Dear colleague,

How does the phase uncertainty of a polariton condensate in your GaAs microcavity respond when its occupation, its age or its number noise is changed? I model the condensate as one bosonic mode. The operator $a$ removes a lower polariton, $N=a^\dagger a$, and $a|n\rangle=\sqrt n\,|n-1\rangle$. Phases are in radians, in the frame rotating at the mode frequency.

**What stands in for the phase**

Write $a=E\sqrt N$ with $E=\sum_{n\ge0}|n\rangle\langle n+1|$. Then

$$EE^\dagger=1,\qquad E^\dagger E=1-|0\rangle\langle0| .$$

Could a unitary $U$ replace $E$? The condition $a=U\sqrt N$ forces $U|n\rangle=|n-1\rangle$ for $n\ge1$, and these images already fill the whole basis. Since $U$ preserves inner products, $U|0\rangle$ would be orthogonal to every basis state, hence zero, which contradicts its unit norm. So no Hermitian $\phi$ on this Fock space satisfies $a=e^{i\phi}\sqrt N$.

The Hermitian operators $C=(E+E^\dagger)/2$ and $S=(E-E^\dagger)/(2i)$ do exist. From $[N,E]=-E$ and $[E,E^\dagger]=|0\rangle\langle0|$ follow

$$[N,C]=-iS,\qquad [N,S]=iC,\qquad [C,S]=\tfrac i2|0\rangle\langle0| .$$

Robertson's inequality gives $\Delta N\,\Delta C\ge|\langle S\rangle|/2$ and $\Delta N\,\Delta S\ge|\langle C\rangle|/2$.

Choose the phase reference so that $\langle S\rangle=0$ and $\langle C\rangle>0$. A phase shift $\theta$, made by $e^{i\theta N}$, turns $\langle S\rangle$ into $\langle C\rangle\sin\theta$, with slope $\langle C\rangle$ at $\theta=0$. I therefore define the phase uncertainty as noise over slope:

$$\Delta\phi=\frac{\Delta S}{\langle C\rangle}\ \ge\ \frac1{2\Delta N}.$$

**Prediction by reasoning**

The reference is a coherent state with an assumed mean occupation $\bar n=100$. Its number spread is $\Delta N=\sqrt{\bar n}$, so the floor is $1/(2\sqrt{\bar n})$.

1. *Four times the occupation, still coherent.* $\Delta N$ doubles and the floor halves. The phase should sharpen by a factor of 2.
2. *Dimming to $\bar n=0.25$, still coherent.* The floor rises by a factor of 20.0. The phase must blur.
3. *Pump off, then a wait of 20 ps.* Take an assumed polariton lifetime $\tau=10$ ps, linear loss into empty modes and no interactions. The state stays coherent and $\bar n$ falls as $e^{-t/\tau}$. The floor grows by $e^{t/2\tau}=2.72$.
4. *Half the number spread at the same mean.* The floor doubles: quieter number, noisier phase.

A floor fixes the least possible uncertainty. The size of the effect needs the state itself.

**Calculation**

For a coherent state with real positive amplitude, let $p_k=e^{-\bar n}\bar n^k/k!$. Products of neighbouring amplitudes give

$$\langle C\rangle=\sqrt{\bar n}\sum_{k\ge0}\frac{p_k}{\sqrt{k+1}},\qquad \langle E^2\rangle=\bar n\sum_{k\ge0}\frac{p_k}{\sqrt{(k+1)(k+2)}} .$$

Squaring $S$ gives $S^2=\tfrac14\left(2-|0\rangle\langle0|-E^2-E^{\dagger2}\right)$, hence

$$(\Delta S)^2=\tfrac12-\tfrac14e^{-\bar n}-\tfrac12\langle E^2\rangle .$$

For large $\bar n$, set $k=\bar n+y$, where $y$ has mean zero and variance $\bar n$. Then

$$\langle E^2\rangle=1-\frac{3}{2\bar n}+\frac{\langle y^2\rangle}{\bar n^2}+O(\bar n^{-2})=1-\frac1{2\bar n}+O(\bar n^{-2}),$$

while $\langle C\rangle\to1$. Thus $\Delta S$ and $\Delta\phi$ both approach $1/(2\sqrt{\bar n})$, and the coherent state approaches the floor.

For change 4, I take real positive amplitudes proportional to $e^{-(n-\bar n)^2/4\sigma^2}$ with $\sigma=\sqrt{\bar n}/2$. For $1\ll\sigma\ll\bar n$, replacing the sums by Gaussian integrals gives $\langle C\rangle\simeq e^{-1/8\sigma^2}$ and $\langle E^2\rangle\simeq e^{-1/2\sigma^2}$, so

$$\Delta\phi\simeq\sqrt{\sinh\frac1{4\sigma^2}}\simeq\frac1{2\sigma}.$$

Evaluating the sums for each state gives:

| State | $\Delta N$ | Floor $1/(2\Delta N)$ | $\Delta\phi$ |
|---|---|---|---|
| Reference | 10.0 | 0.0500 | 0.0501 |
| 1. Fourfold occupation | 20.0 | 0.0250 | 0.0250 |
| 2. Dimmed | 0.500 | 1.00 | 1.02 |
| 3. After the wait | 3.68 | 0.136 | 0.139 |
| 4. Narrowed number | 5.00 | 0.100 | 0.100 |

All four signs are as predicted, and each computed value lies within 5 percent of its floor.

**Where the vacuum enters**

Change 2 has a twist. Dimming raises the noise $\Delta S$ by a factor of 9.49, to 0.475. The rest of the blur comes from the slope $\langle C\rangle$, which drops from 0.999 to 0.466. As $\bar n\to0$, $\Delta S$ tends to $1/2$; without the projector $|0\rangle\langle0|$ in $S^2$ it would tend to $1/\sqrt2$. The slope meanwhile vanishes as $\sqrt{\bar n}$, so $\Delta\phi$ again approaches $1/(2\sqrt{\bar n})$ and diverges. In this limit it is a noise-to-slope ratio and no longer the width of an angular distribution.

Toward low occupation the noise $\Delta S$ levels off at 1/2 while the slope $\langle C\rangle$ keeps falling, so their ratio $\Delta\phi$ keeps rising; at high occupation the slope approaches 1 and $\Delta\phi$ merges with $\Delta S$. All three quantities are plotted for coherent states against the mean occupation $\bar n$, with the dimmed state of change 2 marked at $\bar n=0.25$.

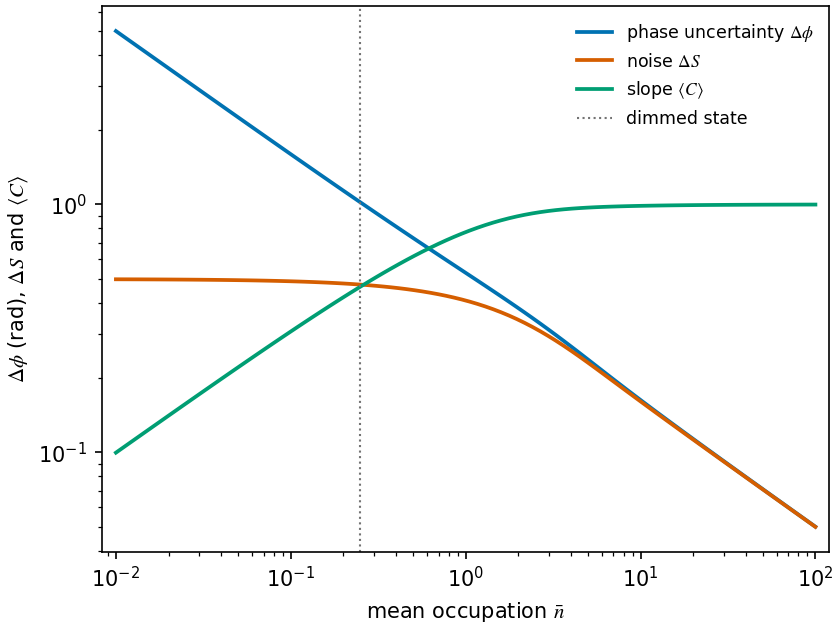

For your coherent condensate, then, more polaritons sharpen the phase, and loss blurs it. Suppressing number noise at fixed occupation raises the floor under the phase noise.